The MP2-F12 gradient from a Lagrangian, and the bond length of N₂ from gradient data

The derivative of the MP2-F12 energy with respect to a nuclear coordinate can be evaluated without the derivatives of the amplitudes or of the orbitals. Sections 1 to 5 derive the formula. Sections 6 to 9 use it in an inverse problem: from the terms of the gradient at five bond lengths of N₂ we infer the equilibrium distance and two force constants, and follow the errors of the data into them.

1. Premises and notation

We use atomic units (bohr, hartree), clamped nuclei, the nonrelativistic Hamiltonian and real orbitals. The reference is a closed-shell Hartree–Fock determinant in which every virtual orbital energy lies above every occupied one. All electrons are correlated.

Two sets of atom-centred functions move with the nuclei, the orbital basis and an auxiliary basis. Their union is linearly independent at each geometry, and no function is discarded. The Hartree–Fock orbitals are expanded in the orbital basis. The complementary auxiliary basis set (CABS) is an orthonormal basis of the part of the union that is orthogonal to the orbital basis. The indices are

  i, j, m       occupied orbitals
  a, b          virtual orbitals
  p, q          occupied or virtual orbitals
  a′, b′        CABS orbitals
  P, Q, M, N    any of these

Let h be the kinetic energy plus the nuclear attraction, and g = 1/r₁₂. The Fock operator F = h + J − K contains the Coulomb operator J and the exchange operator K. In spatial orbitals,

  F_PQ = h_PQ + Σ_j [2(PQ|jj) − (Pj|jQ)],

where (PQ|MN) is the integral over g with P, Q on electron 1 and M, N on electron 2. The Hartree–Fock conditions are F_ai = 0. They place no condition on F_a′i.

The correlation factor is f = −exp(−γr₁₂)/γ, which has unit slope at r₁₂ = 0. The exponent γ is positive and the same at every geometry.

2. The energy that we differentiate

In this section the indices label spin orbitals, and |ij⟩ is a normalised antisymmetric pair. O, V and C are the projectors on the occupied, virtual and CABS spaces, with a subscript for the electron. The first-order pair functions are

  u_ij = ½ Σ_ab t_ijab |ab⟩ + Ω f (3/8 + Θ/8)|ij⟩,   (1)

with Ω = (1 − O₁)(1 − O₂)(1 − V₁V₂). The operator Θ exchanges the spatial coordinates of the two electrons. It is +1 on singlet pairs and −1 on triplet pairs, so the geminal amplitudes are 1/2 and 1/4, the values of the s-wave and p-wave cusp conditions. These amplitudes stay fixed. The amplitudes t, antisymmetric in ij and in ab, are varied in the Hylleraas functional

  E₂ = ½ Σ_ij [⟨u_ij|F₁ + F₂|u_ij⟩ + 2⟨u_ij|g|ij⟩] − Σ_ijm F_im ⟨u_ij|u_mj⟩.   (2)

Three rules turn (2) into a finite expression, and they are part of the definition of our energy.

First, we replace Ω by 1 − Π, where

  Π = (O₁ + V₁)(O₂ + V₂) + O₁C₂ + C₁O₂.

Multiplying out shows that Ω = 1 − Π when C = 1 − O − V. The rule consists in using the CABS projector for C.

Second, we rewrite the term f(F₁ + F₂)f, which contains no Π. Put F₁ + F₂ = B − K₁ − K₂, so that B consists of the kinetic energy and of local potentials. The potentials commute with f. Each electron contributes [f, [−½∇², f]] = |∇f|², and |∇₁f|² = |∇₂f|². Since [f, [B, f]] = 2fBf − f²B − Bf², it follows that

  fBf = |∇₁f|² + ½(f²B + Bf²),   (3)

where |∇₁f|² = exp(−2γr₁₂).

Third, we keep fg and f² as single multiplicative operators. In every other product we insert between the factors the projector O + V + C for both electrons.

The matrix elements of J and K are sums of integrals over g. After the spin summation, E₂ is therefore a polynomial in the amplitudes t and in the integrals of six operators:

  h,  g,  f,  fg,  f²,  |∇₁f|².   (4)

From here on the indices label spatial orbitals. The total energy is E = E_HF + E₂, where E_HF = E_nuc + Σ_i (h_ii + F_ii) and E_nuc is the nuclear repulsion. The amplitudes solve ∂E₂/∂t = 0. In canonical orbitals, with orbital energies ε, the terms quadratic in t have the positive coefficients ε_a + ε_b − ε_i − ε_j, so this solution is unique.

A rotation within the occupied, the virtual or the CABS space leaves the projectors unchanged. The geminal amplitudes are the same for all pairs, so u_ij transforms like |ij⟩ if t is rotated along with the orbitals. All occupied indices in (2) are summed. Hence E₂ is invariant under these three kinds of rotation.

3. How the orbitals follow the nuclei

Let x be a nuclear displacement from the geometry of interest. Moving the basis functions while freezing the expansion coefficients gives functions φ°_P(x). The orbitals at the displaced geometry are

  φ_Q = Σ_P φ°_P U_PQ,  with U = 1 at x = 0.

We take U to be differentiable and write Uˣ for dU/dx at x = 0. A superscript x on an integral means the derivative of that integral over the functions φ°. For h this includes the derivative of the nuclear attraction operator. With S the overlap, differentiating the orthonormality condition gives

  Uˣ_PQ + Uˣ_QP + Sˣ_PQ = 0.   (5)

The functions φ°_p span the orbital basis at every x, and the orbitals φ_p lie in that span. They contain no φ°_a′, so U_a′p = 0 at every x, and (5) gives

  Uˣ_a′p = 0,  Uˣ_pa′ = −Sˣ_pa′.   (6)

The mixing of both the virtual and the occupied orbitals with the CABS thus follows from overlap derivatives alone.

4. The Lagrangian and its multipliers

We attach multipliers z_ai to the Hartree–Fock conditions and a symmetric matrix W to orthonormality:

  Λ = E_HF + E₂ + Σ_ai z_ai F_ai,
  L = Λ − Σ_PQ W_PQ (S_PQ − δ_PQ).   (7)

For any U, read Λ as the polynomial of section 2 with integrals over the orbitals φ, and S_PQ as ⟨φ_P|φ_Q⟩. Both constraints hold at every geometry, so L = E there for any z and W. We choose the multipliers to make L stationary.

Define Y_PQ = ∂Λ/∂U_PQ at U = 1 and fixed t. The overlap term of (7) has the derivative 2W_PQ, so stationarity requires

  Y_PQ = 2W_PQ   (8)

for each element of U that is free to change, that is, for all except the U_a′p. Because W is symmetric, there are three cases.

Both indices in the same space. A rotation of P and Q into each other changes Λ at the rate Y_PQ − Y_QP. It leaves E_HF unchanged, and it mixes the F_ai among themselves, so they stay zero. By the invariance of E₂, its effect at fixed t equals that of a counter-rotation of t at fixed orbitals, which vanishes to first order because ∂E₂/∂t = 0. These blocks of Y are therefore symmetric, and (8) can be met without further multipliers.

One index in the CABS. The element U_pa′ is free and U_a′p is not. There is one condition for each pair, and W_pa′ = ½Y_pa′ satisfies it.

One occupied and one virtual index. Both elements are free, so (8) demands Y_ai = Y_ia. Consider the rotation U_bj = κ_bj, U_jb = −κ_bj. It changes E_HF at the rate 4F_bj = 0. In canonical orbitals it changes F_ai at the rate

  A_ai,bj = (ε_a − ε_i) δ_ab δ_ij + 4(ai|bj) − (ab|ij) − (aj|bi).

The first term comes from the change of the orbitals a and i, the others from the change of J and K. The matrix A is symmetric, and we assume that it is nonsingular. Let X_ai = ∂E₂/∂κ_ai at fixed t, including the change of J and K inside E₂. The condition Y_ai − Y_ia = 0 becomes the Z-vector equation

  Σ_bj A_ai,bj z_bj = −X_ai.   (9)

Once z is known, so is Y. Order the orbitals as occupied, virtual, CABS. All three cases are then covered by

  W_PQ = W_QP = ½Y_PQ,  with P not later than Q.   (10)

Neither (9) nor (10) contains a derivative with respect to x, so one solution serves for all nuclear coordinates.

5. The gradient

L is now stationary in t and in the free elements of U, while the geminal amplitudes and γ do not depend on x. The chain rule leaves the explicit dependence of the integrals. Define the relaxed densities

  D_PQ = ∂Λ/∂h_PQ,  Γ(o)_PQMN = ∂Λ/∂⟨PQ|o|MN⟩,

where o is any of the five two-electron operators in (4). The multipliers z enter D and Γ(g) through F_ai. The result is

  dE/dx = dE_nuc/dx + Σ_PQ D_PQ hˣ_PQ + Σ_o Σ_PQMN Γ(o)_PQMN ⟨PQ|o|MN⟩ˣ − Σ_PQ W_PQ Sˣ_PQ.   (11)

By (10), the two orbital–CABS blocks of the last sum together contribute −Σ_pa′ Y_pa′ Sˣ_pa′. This is the response (6) multiplied by the derivative of Λ that belongs to it.

Suppose that you stop solving (9) while a residual ρ = Az + X remains, and build W from (10). L still equals E at every geometry, but now ∂L/∂U_ai = Y_ai − Y_ia = ρ_ai. The true derivative is then (11) plus Σ_ai ρ_ai Uˣ_ai, so the value obtained from (11) has the error

  δG = −Σ_ai ρ_ai Uˣ_ai.   (12)

6. The data for N₂

Let x stretch the bond, of length R, and write G = dE/dR. With the nuclear charge Z = 7, equation (11) reads

  G = −Z²/R² + T_h + T_g + T_f + T_W + T_C.   (13)

T_h is the term with h, and T_g the term with g. T_f is the sum of the four terms that contain f. T_C is the orbital–CABS part of the overlap term, and T_W is the rest of that term.

The following values were made for the exercise and are rounded as data are. What we infer from them describes this data set. R is in bohr and the other columns are in hartree/bohr.

  R      T_h        T_g        T_f       T_W        T_C
  2.06   20.52187   -8.41253   0.00412   -0.61243   -0.00131
  2.08   20.19187   -8.28631   0.00405   -0.60117   -0.00128
  2.10   19.86855   -8.16238   0.00398   -0.59011   -0.00126
  2.12   19.55139   -8.04072   0.00392   -0.57924   -0.00123
  2.14   19.24023   -7.92129   0.00385   -0.56856   -0.00121

Each T entry carries an independent error with zero mean and standard deviation σ₀ = 0.00002 hartree/bohr, rounding included. The bond lengths carry no error. One more datum, also made for the exercise, is kept out of the fit: the energy at the longest bond exceeds that at the shortest by 0.000492 hartree, with an independent error of standard deviation 0.000001 hartree.

We assume that E is a cubic polynomial in R on this interval, so that

  G(R) = k(R − Rₑ) + ½k₃(R − Rₑ)².   (14)

The unknowns are the equilibrium distance Rₑ, the harmonic force constant k > 0 and the cubic force constant k₃.

7. Inferring the parameters

Adding the terms of (13) gives, in the order of the table, the gradients

  G_n = -0.04708, -0.01865, 0.00767, 0.03166, 0.05340 hartree/bohr.

Each contains five independent errors, so its standard deviation is σ = √5 σ₀ = 4.5 × 10⁻⁵ hartree/bohr.

Put s = (R − R₀)/Δ, with the midpoint R₀ = 2.10 bohr and the spacing Δ = 0.02 bohr. The data lie at s_n = −2, −1, 0, 1, 2. We write (14) in the linear form

  G = c₀ + c₁s + c₂(s² − 2).   (15)

On these five points the functions 1, s and s² − 2 are mutually orthogonal, with squared norms 5, 10 and 14. The least-squares equations therefore decouple:

  c₀ = Σ_n G_n/5,  c₁ = Σ_n s_n G_n/10,  c₂ = Σ_n (s_n² − 2)G_n/14.   (16)

The values are c₀ = 0.005399, c₁ = 0.025127 and c₂ = -0.001123 hartree/bohr. The sum of the squared residuals divided by σ² is χ² = 1.9. For five data and three linear parameters its expectation value is 2.

With d = c₀ − 2c₂, the equilibrium condition is c₂s² + c₁s + d = 0. We need the root sₑ at which the slope is positive. Solving the quadratic and comparing derivatives with (14) gives

  k = √(c₁² − 4c₂d)/Δ,  sₑ = −2d/(c₁ + kΔ),
  Rₑ = R₀ + sₑΔ,  k₃ = 2c₂/Δ².   (17)

The root lies at sₑ = -0.3002.

8. How random errors carry through

Equations (16) are linear in the data. By orthogonality the errors δc₀, δc₁ and δc₂ are uncorrelated, with variances σ²/5, σ²/10 and σ²/14.

We work to first order in the errors and abbreviate η = sₑ² − 2. The fitted gradient must vanish at the shifted root, so δc₀ + sₑδc₁ + ηδc₂ + k δRₑ = 0. Inserting (16) gives

  δRₑ = −(1/k) Σ_n w_n δG_n,
  w_n = 1/5 + sₑs_n/10 + η(s_n² − 2)/14.   (18)

The weights are -0.013, 0.366, 0.473, 0.306 and -0.133. They sum to 1, because s_n and s_n² − 2 each sum to zero. An error δG common to all points therefore shifts the bond length by −δG/k. For independent errors the variances add:

  σ(Rₑ) = (σ/k) √(1/5 + sₑ²/10 + η²/14).   (19)

The force constant is the slope at the root, k = (c₁ + 2c₂sₑ)/Δ. It changes through the coefficients and through the motion of the root:

  δk = (δc₁ + 2sₑδc₂)/Δ + k₃ δRₑ.

Eliminating δRₑ and collecting the three uncorrelated errors gives

  σ(k)² = σ² [(k₃/k)²/5 + (1/Δ − k₃sₑ/k)²/10 + (2sₑ/Δ − k₃η/k)²/14].   (20)

The cubic constant depends on c₂ alone, so σ(k₃) = 2σ/(√14 Δ²). With one standard deviation each, the inferred parameters are

  Rₑ = 2.093996 ± 0.000024 bohr = 1.108095 ± 0.000013 Å,
  k = 1.2900 ± 0.0008 hartree/bohr²,
  k₃ = -5.61 ± 0.06 hartree/bohr³.

For two atoms of mass 14.003 amu the reduced mass μ is half that value. The harmonic wavenumber is √(k/μ)/(2πc), with c the speed of light, and its relative error is half that of k. This gives 2206.5 ± 0.7 cm⁻¹.

9. How errors in the multipliers carry through

An unconverged Z-vector. By (12) and the Cauchy–Schwarz inequality, |δG| ≤ ‖ρ‖ ‖Uˣ‖, with Euclidean norms over the occupied–virtual block. If ‖ρ‖ ≤ ρ_max and ‖Uˣ‖ ≤ U_max at all five points, (18) gives

  |δRₑ| ≤ ρ_max U_max Σ_n |w_n| / k.   (21)

Here Σ_n |w_n| = 1.29. Take an assumed model bound U_max = 1 bohr⁻¹. The shift of the bond length then stays within σ(Rₑ) if the residual norm is at most 2.4 × 10⁻⁵ hartree.

A missing orbital–CABS block of W. If you treat the CABS orbitals as though they did not respond through (6), you drop T_C from (13), and δG_n = −T_C,n. Equation (18) predicts

  δRₑ = (1/k) Σ_n w_n T_C,n = -0.00098 bohr,

whose magnitude is 41 times σ(Rₑ). Repeating the inversion without that column gives Rₑ = 2.09302 bohr, in agreement with this prediction.

The faulty fit has χ² = 2.0, so its residuals do not expose the omission. Any error that is a polynomial of at most second degree in s is absorbed by the coefficients of (15) and leaves χ² unchanged.

The energy difference that we kept aside does expose it. Integrating (15) from s = −2 to s = 2 gives

  E(R₀ + 2Δ) − E(R₀ − 2Δ) = Δ(4c₀ − 8c₂/3),   (22)

with the standard deviation σΔ√(16/5 + 32/63) = 1.7 × 10⁻⁶ hartree. Its variance and that of the datum add to a combined standard deviation of 2.0 × 10⁻⁶ hartree.

The complete gradient predicts 0.000492 hartree, within one combined standard deviation of the datum 0.000492 hartree. The gradient without T_C predicts 0.000592 hartree, which misses the datum by 50 combined standard deviations. Of the two inversions, the one consistent with the energy is that based on the full formula (11), with Rₑ = 1.108095 ± 0.000013 Å.

Integrating (15) as in (22), but up to a variable bond length, gives the energy curves in the figure, one for each fit and both measured from the energy at R = 2.06 bohr. Dropping T_C tilts the curve upward and moves its minimum inward by only 0.00098 bohr. At R = 2.14 bohr the tilt has added up to 0.10 millihartree, and only the curve from the complete gradient meets the datum.

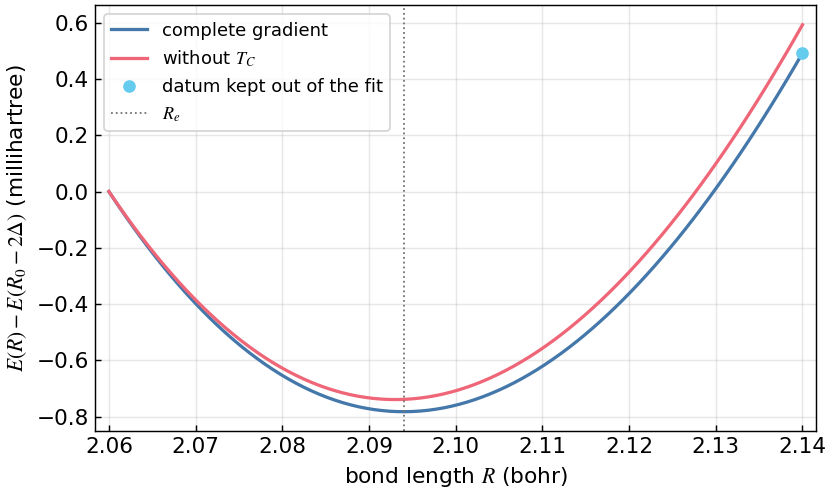

